# Wet-to-dry and carbide-to-silicon ratios of the parabolic rate constant

## Counting oxygen atoms

**Student:** The claim is that silicon carbide has two thirds of the parabolic rate constant of silicon, in steam and in dry oxygen alike, and that going from oxygen to steam multiplies the constant by the same factor on both substrates. But the two oxidants react differently, and the carbide has carbon to get rid of. Why should the ratios be so simple?

**Lecturer:** They follow from a count of oxygen atoms and a transport model with two sites. Let $X$ be the oxide thickness and $t$ the time. The parabolic rate constant $B$ is defined by $X^2=Bt$ for growth that starts from $X=0$ and is limited by oxidant diffusion alone. The label w (wet) refers to $\mathrm{H_2O}$ and the label d (dry) to $\mathrm{O_2}$. We need five premises.

1. The oxide is a planar layer with $N$ formula units of $\mathrm{SiO_2}$ per unit volume. Temperature and gas pressure are constant.
2. The oxidant dissolves as intact molecules and crosses the oxide by Fick's law with a constant diffusion coefficient $D$. At the outer face its concentration has the equilibrium value of Henry's law, $C^*=\sigma p/(k_BT)$, where $p$ is its partial pressure, $T$ the absolute temperature and $\sigma$ a dimensionless solubility.
3. The oxide is the same on both substrates: $N$, and the $D$ and $\sigma$ of each oxidant, do not depend on what lies beneath.
4. The oxidant is consumed at the interface with the substrate, by the irreversible reactions below. All the silicon that reacts stays in the oxide. The CO and $\mathrm{H_2}$ leave without reacting further and without affecting the interface reaction.
5. Transport is quasi-steady: the oxidant stored in the layer is left out of the balance, so the flux that enters equals the flux consumed.

The reactions are

$$\mathrm{Si+O_2\to SiO_2},\qquad \mathrm{Si+2\,H_2O\to SiO_2+2\,H_2},$$

$$\mathrm{SiC+\tfrac32\,O_2\to SiO_2+CO},\qquad \mathrm{SiC+3\,H_2O\to SiO_2+CO+3\,H_2}.$$

**Student:** That makes four different numbers of oxidant molecules per unit of oxide. What ties them together?

**Lecturer:** Call that number $\nu$. Let $n$ be the number of oxygen atoms taken up per formula unit of substrate: 2 for silicon, and 3 for the carbide, where two go into the oxide and one into CO. Let $z$ be the number of oxygen atoms that one oxidant molecule delivers. Hydrogen leaves as $\mathrm{H_2}$ and takes no oxygen with it, so the oxygen balance reads $\nu z=n$.

| $\nu=n/z$ | Oxygen, $z=2$ | Steam, $z=1$ |
|---|---|---|
| Si, $n=2$ | 1 | 2 |
| SiC, $n=3$ | 3/2 | 3 |

Each entry is a number belonging to the substrate divided by a number belonging to the oxidant.

## The two-site model

**Student:** A balanced equation gives no rate. How does $\nu$ get into $B$?

**Lecturer:** Put site 0 at the outer face and hold it at $C^*$. Put site 1 at the interface, with concentration $C_1$. One link of length $X$ joins them. Fluxes are numbers of molecules per unit area and time, positive inward. Fick's law on the link gives $J=D(C^*-C_1)/X$. At site 1 the oxidant is consumed at the rate $kC_1$ per unit area, which defines a first-order rate constant $k$ with the dimension of a velocity. Premise 5 equates the two, and so

$$C_1=\frac{DC^*}{D+kX},\qquad J=\frac{DC^*}{X+D/k}.$$

Every $\nu$ molecules that arrive add one formula unit, of volume $1/N$. Hence $dX/dt=J/(\nu N)$, or

$$\left(X+\frac Dk\right)dX=\frac{DC^*}{\nu N}\,dt.$$

Integrating from $X=0$ at $t=0$ and multiplying by 2 gives

$$X^2+AX=Bt,\qquad A=\frac{2D}{k},\qquad B=\frac{2DC^*}{\nu N}=\frac{2zDC^*}{nN}.\tag{1}$$

The positive root is

$$X=\frac A2\left(\sqrt{1+\frac{4Bt}{A^2}}-1\right).\tag{2}$$

**Student:** Equation (1) has a linear term that your definition of $B$ lacks. And if you want the smallest model, why not use a single site?

**Lecturer:** A single site held at $C^*$ would consume oxidant at the rate $kC^*$ whatever the thickness. The oxide would grow linearly in time and there would be no $B$ to discuss, so two sites are the minimum. As for the linear term, the interface concentration can be written $C_1/C^*=A/(A+2X)$. When $A/X\to0$ the interface site is empty, the whole concentration drop lies across the link, and (1) becomes $X^2=Bt$. That is the meaning of growth limited by diffusion alone.

Now take ratios in (1). On a given substrate $n$ and $N$ cancel, and $z_w/z_d=1/2$ leaves

$$\frac{B_w}{B_d}=\frac{(DC^*)_{\mathrm{H_2O}}}{2\,(DC^*)_{\mathrm{O_2}}}\quad\text{on Si and on SiC.}\tag{3}$$

In a given ambient $z$ cancels, and by premise 3 so do $D$, $C^*$ and $N$. What remains is the inverse ratio of the values of $n$:

$$\frac{B_{\mathrm{SiC}}}{B_{\mathrm{Si}}}=\frac23\quad\text{in steam and in oxygen.}\tag{4}$$

**Student:** The carbide takes three water molecules where silicon takes two. Shouldn't the 2 in the denominator of (3) become a 3 for the carbide?

**Lecturer:** That denominator is $\nu_w/\nu_d$, and the dry requirement rises too, from 1 to 3/2. On the carbide the quotient is 3 divided by 3/2, which is again 2. The carbon raises the oxygen demand by one half, whichever molecule brings the oxygen. Put another way, one third of the oxygen that crosses the layer goes into CO, and two thirds build oxide.

**Student:** The CO must also diffuse out. Isn't that a second resistance in series?

**Lecturer:** Give CO its own link, with diffusion coefficient $D_{\mathrm{CO}}$ and zero concentration at the outer face. It carries the outward flux $J/\nu$, so the CO concentration at the interface is $JX/(\nu D_{\mathrm{CO}})$, which tends to $DC^*/(\nu D_{\mathrm{CO}})$ in the diffusion limit. A smaller $D_{\mathrm{CO}}$ raises this concentration and leaves the flux unchanged. By premise 4 the consumption rate $kC_1$ does not contain the CO concentration, so $D_{\mathrm{CO}}$ does not enter (1).

## Numbers for pyrogenic steam

**Student:** What do these constants come to for an actual set of conditions?

**Lecturer:** Take pyrogenic steam, made by burning hydrogen in oxygen, at a partial pressure of 0.9 atm and at 1000 °C, so that $T$ is 1273 K. For now let the rest of the gas be inert. Compare it with dry oxygen at the same partial pressure and temperature. For a model oxide assume that $N$ is 2 × 10²² cm⁻³, with the assumed diffusion coefficients and solubilities in the first two rows of this table. The other rows follow from Henry's law and (1).

| Quantity | Steam | Oxygen |
|---|---|---|
| $D$ in cm²/s, assumed | 5 × 10⁻¹⁰ | 5 × 10⁻⁹ |
| $\sigma$, assumed | 5 | 0.01 |
| $C^*$ in cm⁻³ | 2.59 × 10¹⁹ | 5.19 × 10¹⁶ |
| $B_{\mathrm{Si}}$ in nm²/s | 64.8 | 2.59 |
| $B_{\mathrm{SiC}}$ in nm²/s | 43.2 | 1.73 |

Dividing across the last two rows gives a wet-to-dry ratio of 25 on silicon and 25 on the carbide. Dividing down the columns gives a carbide-to-silicon ratio of 0.667 in steam and 0.667 in oxygen.

**Student:** But you chose $D$ and $\sigma$. Isn't the wet-to-dry ratio just what you put in?

**Lecturer:** Its value belongs to the model oxide. By Henry's law it is $D_w\sigma_wp_w/(2D_d\sigma_dp_d)$, so it also scales with the ratio of the two partial pressures. In this model steam has the smaller diffusion coefficient, and it gives the larger $B$ because of its solubility. Two things do not depend on my choices: the wet-to-dry ratio is the same on both substrates, and the carbide-to-silicon ratio is 2/3. Any other positive values of $D$, $\sigma$ and $N$ cancel in the same way.

## A slow interface

**Student:** Suppose the carbide reacts much more slowly at the interface than silicon does. Then its oxide should be much thinner than (4) suggests.

**Lecturer:** Equation (2) covers that case. In the steam ambient assume that $k$ is 5 × 10⁻⁵ cm/s on silicon and 5 × 10⁻⁶ cm/s on the carbide. Then $A$ is 200 nm and 2000 nm respectively, and the model gives these thicknesses.

| $t$ in s | $X_{\mathrm{Si}}$ in nm | $X_{\mathrm{SiC}}$ in nm | $(X_{\mathrm{SiC}}/X_{\mathrm{Si}})^2$ |
|---|---|---|---|
| 10⁴ | 711 | 197 | 0.0765 |
| 10⁵ | 2450 | 1310 | 0.285 |
| 10⁶ | 7950 | 5650 | 0.505 |

**Student:** Every entry in the last column is below 2/3. Doesn't that refute (4)?

**Lecturer:** Equation (4) concerns $B$, whereas (1) gives $X^2/t=B/(1+A/X)$. At equal times, therefore,

$$\left(\frac{X_{\mathrm{SiC}}}{X_{\mathrm{Si}}}\right)^2=\frac23\,\frac{1+A_{\mathrm{Si}}/X_{\mathrm{Si}}}{1+A_{\mathrm{SiC}}/X_{\mathrm{SiC}}}.$$

The last factor tends to 1 as both layers outgrow their own $A$. In that limit the thickness ratio is $\sqrt{2/3}$, or 0.816, and the carbide needs 3/2 times as long as silicon to reach a given thickness.

To follow the approach to that limit, the plot shows the squared thickness ratio from (2) against time, in steam at 0.9 atm and 1000 °C with $k$ held at 5 × 10⁻⁵ cm/s on silicon. On the carbide $k$ is equal to that value, 10 times smaller as in the table, or 100 times smaller. All three curves rise toward 2/3: a slower interface delays the approach and leaves the limit unchanged.

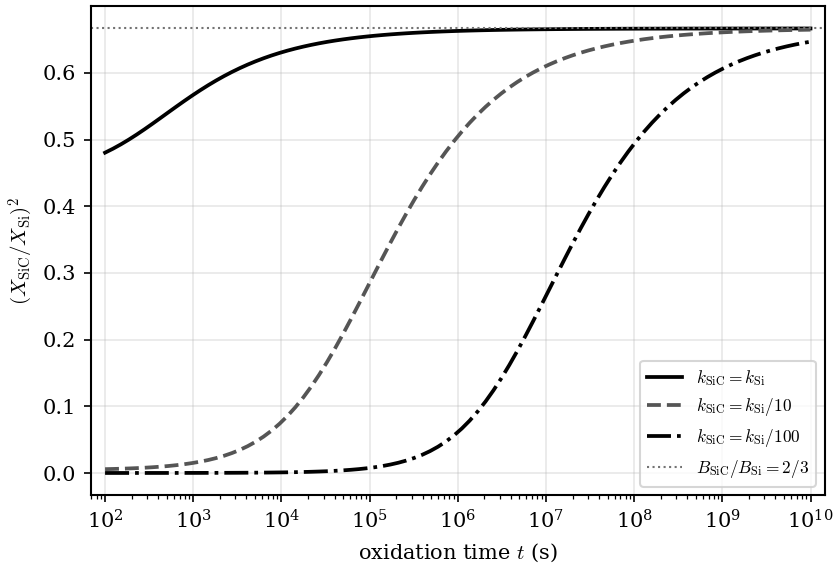

You can recover $B$ before that limit is reached. Rewrite (1) as $t/X=(X+A)/B$, a straight line in $X$ with slope $1/B$. Two points on it give

$$B=\frac{X_2-X_1}{t_2/X_2-t_1/X_1}.$$

The first two rows of the table, taken before rounding, return 64.8 nm²/s for silicon and 43.2 nm²/s for the carbide. Their ratio is 0.667. The interface rate constant changes the intercept of the line and leaves its slope alone.

## A third site, where CO burns

**Student:** Then I object to premise 4. On its way out the CO passes through oxide that contains oxidant. What if it is oxidised to $\mathrm{CO_2}$ there?

**Lecturer:** That changes the count, and one more site shows by how much. Take the diffusion limit, with the interface site empty. Insert a middle site at depth $fX$ below the outer face, with $0<f<1$ and oxidant concentration $C_m$. Let a fraction $\varphi$ of the CO be oxidised there, by $\mathrm{CO+\tfrac12O_2\to CO_2}$ or by $\mathrm{CO+H_2O\to CO_2+H_2}$. Either reaction takes one oxygen atom per CO. Let $f$ and $\varphi$ be constant in time, and let the $\mathrm{CO_2}$ leave without reacting.

Write $R=N\,dX/dt$ for the number of oxide units formed per unit area and time. The inner link must carry $3R$ oxygen atoms, and the outer link must carry these plus $\varphi R$:

$$\frac{zD(C^*-C_m)}{fX}=(3+\varphi)R,\qquad \frac{zDC_m}{(1-f)X}=3R.$$

Multiply the first equation by $fX$ and the second by $(1-f)X$, and add. The middle concentration drops out and leaves $zDC^*=(3+\varphi f)RX$. Integrating as before,

$$B_{\mathrm{SiC}}=\frac{2zDC^*}{(3+\varphi f)N},\qquad \frac{B_{\mathrm{SiC}}}{B_{\mathrm{Si}}}=\frac{2}{3+\varphi f}.\tag{5}$$

**Student:** So the ratio need not be 2/3 after all.

**Lecturer:** In this three-site model it lies between 1/2 and 2/3, because the extra oxygen counts in proportion to the distance it has to diffuse. If the CO burns at the outer face, $f\to0$, the ratio stays 2/3 for any $\varphi$. If all of it burns at the interface, $\varphi=1$ and $f\to1$, the ratio is 1/2, which is also what (1) gives with $n=4$.

The wet-to-dry ratio on the carbide becomes that of (3) multiplied by $(3+\varphi_df_d)/(3+\varphi_wf_w)$. It equals the ratio on silicon if and only if $\varphi f$ is the same in the two ambients. For example, assume $f$ = 0.5 and $\varphi$ = 1 in oxygen, and no burning in steam. The dry carbide-to-silicon ratio falls to 0.571, and the wet-to-dry ratio on the carbide rises from 25 to 29.2. This is why premise 4 specifies the fate of the carbon in both ambients.

## The general statement

**Student:** Restore premise 4 for the carbon, then. I still distrust a layer represented by one link. The diffusion coefficient might depend on concentration. And a pyrogenic flame fed with excess oxygen delivers two oxidants at once, so the outgoing hydrogen could react with the incoming oxygen inside the layer.

**Lecturer:** One calculation for a continuous layer covers all three objections. Let $x$ be the depth below the outer face. Let each oxidant $i$ carry $z_i$ oxygen atoms and have a concentration $C_i(x)$, with a diffusion coefficient $D_i(C_i)$ that may depend on its own concentration. The inward flux of oxygen atoms carried by the oxidants is

$$\Phi=-\sum_i z_iD_i(C_i)\,\frac{dC_i}{dx}.$$

Allow the reaction $\mathrm{2H_2+O_2\to2H_2O}$ anywhere in the layer. It moves two oxygen atoms from one carrier to another and so creates no source or sink for $\Phi$. In the quasi-steady state $\Phi$ is therefore independent of $x$.

In the diffusion limit each $C_i$ falls from $C_i^*$ at $x=0$ to zero at $x=X$. Integrate $\Phi$ across the layer and change variable from $x$ to $C_i$ in each term:

$$\Phi X=\sum_i z_iP_i,\qquad P_i=\int_0^{C_i^*}D_i(C)\,dC.$$

The interface takes $n$ oxygen atoms per unit of oxide, so $\Phi=nN\,dX/dt$. One more integration gives $X^2=Bt$ with

$$B=\frac{2}{nN}\sum_i z_iP_i.\tag{6}$$

With the same oxide on both substrates, the sum depends on the ambient and not on the substrate, while $n$ depends on the substrate and not on the ambient. Thus $B_{\mathrm{SiC}}/B_{\mathrm{Si}}=2/3$ for any mixture of the two oxidants, and the ratio of the constants in any two ambients is the same on both substrates. For pure steam against pure oxygen it is $P_w/(2P_d)$.

**Student:** And how much did the two-site model miss?

**Lecturer:** For one oxidant with constant $D$, we have $P=DC^*$, and (6) is identical to the $B$ of (1). A constant flux then means a linear profile, whose gradient is the difference of its end values divided by $X$, and that is the expression we used on the link. If $D$ depends on concentration, the two-site model still gives the same $B$ when its link is assigned the mean value $P/C^*$.

For your flame, let the steam at 0.9 atm be accompanied by 0.1 atm of oxygen in place of the inert gas. With the assumed parameters, (6) gives 65.1 nm²/s on silicon and 43.4 nm²/s on the carbide. Both exceed the values for steam alone by 0.44 percent, and their ratio remains 0.667.

## The oxidant stored in the layer

**Student:** Both of your calculations use premise 5. A thickening layer holds more and more dissolved oxidant, and that oxidant has entered without making any oxide. Doesn't the factorisation fail once you count it?

**Lecturer:** It does, and we can calculate by how much. Drop premise 5 and take one oxidant with constant $D$, in the diffusion limit. Let the oxide be rigid, so that it is at rest relative to its outer face while new oxide is added at $x=X(t)$. Then

$$\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial x^2},\qquad C(0,t)=C^*,\qquad C(X,t)=0,$$

and the interface advances according to $\nu N\,dX/dt=-D\,\partial C/\partial x$, evaluated at $x=X$. The diffusion equation and both boundary values are satisfied by

$$C=C^*\left[1-\frac{\operatorname{erf}\big(x/(2\sqrt{Dt})\big)}{\operatorname{erf}\lambda}\right],\qquad X=2\lambda\sqrt{Dt},$$

where $\lambda$ is a constant. The flux at the interface is $C^*\sqrt{D/t}\,e^{-\lambda^2}/(\sqrt\pi\operatorname{erf}\lambda)$, and $dX/dt=\lambda\sqrt{D/t}$. The interface condition therefore becomes

$$\sqrt\pi\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=\varepsilon,\qquad \varepsilon=\frac{C^*}{\nu N}.\tag{7}$$

The left side rises monotonically from zero without bound, so there is one positive root. Growth is still parabolic, with the constant $B'=4\lambda^2D$, to be compared with the two-site value $B=2\varepsilon D$.

Expanding the left side of (7) gives $2\lambda^2+\tfrac43\lambda^4+O(\lambda^6)$. Inverting this series gives $\lambda^2=\varepsilon/2-\varepsilon^2/6+O(\varepsilon^3)$, and hence

$$\frac{B'}{B}=1-\frac{\varepsilon}{3}+O(\varepsilon^2).$$

**Student:** Since $\varepsilon$ contains $\nu$, that correction differs between the substrates and cannot cancel in the ratio.

**Lecturer:** It cancels in part. In a given ambient $\varepsilon_{\mathrm{SiC}}=\tfrac23\varepsilon_{\mathrm{Si}}$, so

$$\frac{B'_{\mathrm{SiC}}}{B'_{\mathrm{Si}}}=\frac23\left[1+\frac{\varepsilon_{\mathrm{Si}}}{9}+O(\varepsilon_{\mathrm{Si}}^2)\right].$$

For the model oxide $\varepsilon_{\mathrm{Si}}$ is 6.48 × 10⁻⁴ in steam and 2.59 × 10⁻⁶ in oxygen. Solving (7) numerically for each of the four reactions gives this comparison.

| Ratio | Two sites, or quasi-steady continuum | Continuum with storage |
|---|---|---|
| Carbide to silicon, steam | 0.6666667 | 0.6667147 |
| Carbide to silicon, oxygen | 0.6666667 | 0.6666669 |
| Wet to dry, silicon | 25.0000 | 24.9946 |
| Wet to dry, carbide | 25.0000 | 24.9964 |

In each row the two values differ by less than one part in a thousand. Equations (3) and (4) hold without any remainder under premises 1 to 5, and when the stored oxidant is counted they are the limits of the ratios as $C^*/N\to0$.